# Velocity of a normal-domain wall in a current-biased nanowire

## Result

A superconducting wire of width $w$ and thickness $d$ lies on a substrate held at $T_0$ and carries a constant current $I$. A normal domain fills the wire to the left of a wall, and the wire to the right is superconducting. With $v>0$ when the wall advances into the superconducting part,

$$
v=\frac{1}{C}\sqrt{\frac{k h}{d}}\;\frac{s-2}{\sqrt{s-1}},\qquad 
s=\frac{I^2R_s}{w^2h\,(T_c-T_0)},\qquad s>1 .
$$

Here $k$ is the thermal conductivity, $C$ the heat capacity per volume, $h$ the thermal conductance to the substrate per area, and $R_s$ the sheet resistance in the normal state. The domain grows for $s>2$, stands still at $s=2$ and shrinks for $1<s<2$. For $s\le 1$ no wall of constant velocity exists.

**Premises.**

- The temperature $T$ varies along the wire axis $x$ only, and heat leaves the wire through its underside.
- $k$, $C$, $h$ and $R_s$ are constants, equal in both states.
- The wire is normal where $T>T_c$ and has zero resistance where $T<T_c$. The switching temperature $T_c$ does not depend on the current.
- The domain extends far to the left, so the wall is isolated.

## Smallest model: one thermal mode on each side

Measure length, time and velocity in the units

$$
\eta=\sqrt{\frac{kd}{h}},\qquad \tau=\frac{Cd}{h},\qquad \frac{\eta}{\tau}=\frac1C\sqrt{\frac{kh}{d}},
$$

and set $u=v\tau/\eta$, $\xi=(x-vt)/\eta$ and $\theta=(T-T_0)/(T_c-T_0)$. The wall sits at $\xi=0$, where $\theta=1$. The model consists of two exponentials:

$$
\theta=e^{-a\xi}\ \ (\xi>0),\qquad \theta=s-(s-1)\,e^{b\xi}\ \ (\xi<0),
$$

$$
a=\sqrt{s-1},\qquad b=\frac1{\sqrt{s-1}},\qquad u=a-b=\frac{s-2}{\sqrt{s-1}} .
$$

**Numbers.** Take a model superconducting silicide wire on oxidised silicon with $w$ = 100 nm, $d$ = 5 nm and $T_0$ = 1 K. The assumed parameters are $T_c$ = 3 K, $R_s$ = 400 Ω, $k$ = 0.04 W/(m K), $C$ = 1000 J/(m³ K) and $h$ = 16000 W/(m² K). They give $\eta$ = 112 nm, $\tau$ = 0.312 ns and a velocity unit of 358 m/s.

| $I$ (µA) | $s$ | $a$ | $b$ | $u$ | $v$ (m/s) | Temperature far behind the wall (K) |
|---|---|---|---|---|---|---|
| 1 | 1.25 | 0.500 | 2 | −1.50 | −537 | 3.50 |
| 1.26 | 2 | 1 | 1 | 0 | 0 | 5 |
| 2 | 5 | 2 | 0.500 | 1.50 | 537 | 11 |

The first and last currents give opposite velocities of equal magnitude. This follows from the closed form: replacing $s-1$ by $1/(s-1)$ exchanges $a$ and $b$, and so reverses the sign of $u$.

How does the wall velocity depend on the bias current? The plot shows $v$ against $I$ for the same wire, with $T_0$ = 1 K and all other parameters held fixed. The velocity rises throughout, most steeply at the low-current end where $s$ approaches 1, and changes sign at $I$ = 1.26 µA, where shrinking of the domain gives way to growth.

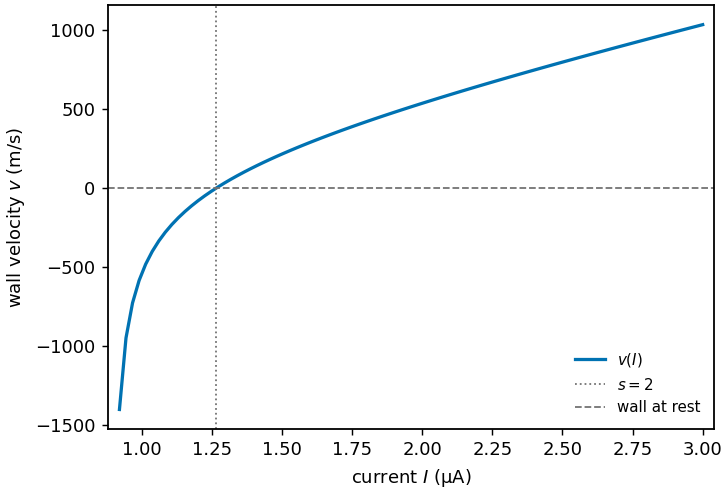

A wall that advances by $v\,dt$ adds the resistance $R_s v\,dt/w$. At the largest current in the table one wall therefore raises the resistance at 2150 Ω/ns.

## Proof within the two-mode model

The current density is $I/(wd)$ and the normal resistivity is $R_sd$, so the Joule power per volume is $I^2R_s/(w^2d)$. Let $N=1$ in the normal part and $N=0$ in the superconducting part. The heat balance per volume is

$$
C\frac{\partial T}{\partial t}=k\frac{\partial^2T}{\partial x^2}-\frac hd\,(T-T_0)+\frac{I^2R_s}{w^2d}\,N .
$$

Division by $h(T_c-T_0)/d$ and the assumption of a profile that depends on $\xi$ alone give

$$
\theta''+u\,\theta'-\theta+sN=0 .
$$

**Ahead of the wall** $N=0$. The solution that vanishes at $\xi\to\infty$ and equals 1 at the wall is $e^{-a\xi}$, where $a>0$ satisfies

$$
a^2-ua-1=0,\qquad\text{so}\qquad u=a-\frac1a .
$$

**Behind the wall** $N=1$. The solution that stays bounded at $\xi\to-\infty$ and equals 1 at the wall is $s-(s-1)e^{b\xi}$, where $b>0$ satisfies

$$
b^2+ub-1=0,\qquad\text{so}\qquad u=\frac1b-b .
$$

The function $z-1/z$ increases strictly for $z>0$. Equating the two expressions for $u$ therefore gives $a=1/b$.

**At the wall** the heat flux is continuous, because the Joule source is finite. With constant $k$ this means equal slopes:

$$
-a=-(s-1)\,b .
$$

Together with $ab=1$ this yields $a^2=s-1$, and $u=a-1/a$ becomes $(s-2)/\sqrt{s-1}$. Multiplication by $\eta/\tau$ gives the stated $v$.

The profile agrees with the assumed states: for $s>1$ it falls steadily from $s$ to 0, so $\theta>1$ behind the wall and $\theta<1$ ahead of it.

## Comparison with the general statement

The same velocity follows without choosing any modes, from the heating history of the point where the wall now stands. Let $x$ and $t$ be measured in units of $\eta$ and $\tau$. Let the wall be at $x=0$ now, and let it have moved at constant $u$ at all earlier times with bounded temperature.

Heat released at a distance $x$ and a time $t$ ago contributes with the weight

$$
\frac{e^{-t}\,e^{-x^2/4t}}{\sqrt{4\pi t}} ,
$$

where $e^{-t}$ is the loss to the substrate. A bounded initial temperature a time $t$ ago contributes at most its bound times $e^{-t}$, which vanishes for $t\to\infty$. At the time $t$ ago the source of strength $s$ filled $x<-ut$. The condition $\theta=1$ at the wall is thus

$$
1=s\int_0^\infty e^{-t}\int_{-\infty}^{-ut}\frac{e^{-x^2/4t}}{\sqrt{4\pi t}}\,dx\,dt
=\frac s2\int_0^\infty e^{-t}\,\operatorname{erfc}\!\left(\frac{u\sqrt t}{2}\right)dt .
$$

Integration by parts, with $q=u/2$, gives

$$
\int_0^\infty e^{-t}\operatorname{erfc}(q\sqrt t)\,dt
=1-\frac{q}{\sqrt\pi}\int_0^\infty\frac{e^{-(1+q^2)t}}{\sqrt t}\,dt
=1-\frac{q}{\sqrt{1+q^2}} .
$$

The wall condition becomes

$$
\frac{u}{\sqrt{u^2+4}}=\frac{s-2}{s} .
$$

The left side increases strictly from $-1$ to $1$ as $u$ runs over all real values. The right side lies between these limits for $s>1$ and does not exceed $-1$ for $0<s\le1$. Each $s>1$ therefore has one velocity, and $s\le1$ has none. Since $1-(s-2)^2/s^2=4(s-1)/s^2$, the solution is

$$
u=\frac{2(s-2)/s}{\sqrt{4(s-1)/s^2}}=\frac{s-2}{\sqrt{s-1}},
$$

the velocity of the two-mode model.

**Numerical comparison.** Write the wall condition as $f=1/s$, where $f$ is half the integral over $t$. Insert $u$ from the two-mode model and evaluate $f$ by quadrature:

| $s$ | $u$ from the two modes | $f$ by quadrature | $1/s$ |
|---|---|---|---|
| 1.25 | −1.50 | 0.800 | 0.800 |
| 5 | 1.50 | 0.200 | 0.200 |

At $s=2$ the condition requires $f=1/2$, which holds at $u=0$. The wall then stands still, and $T_c$ lies midway between the substrate temperature and the temperature far behind the wall.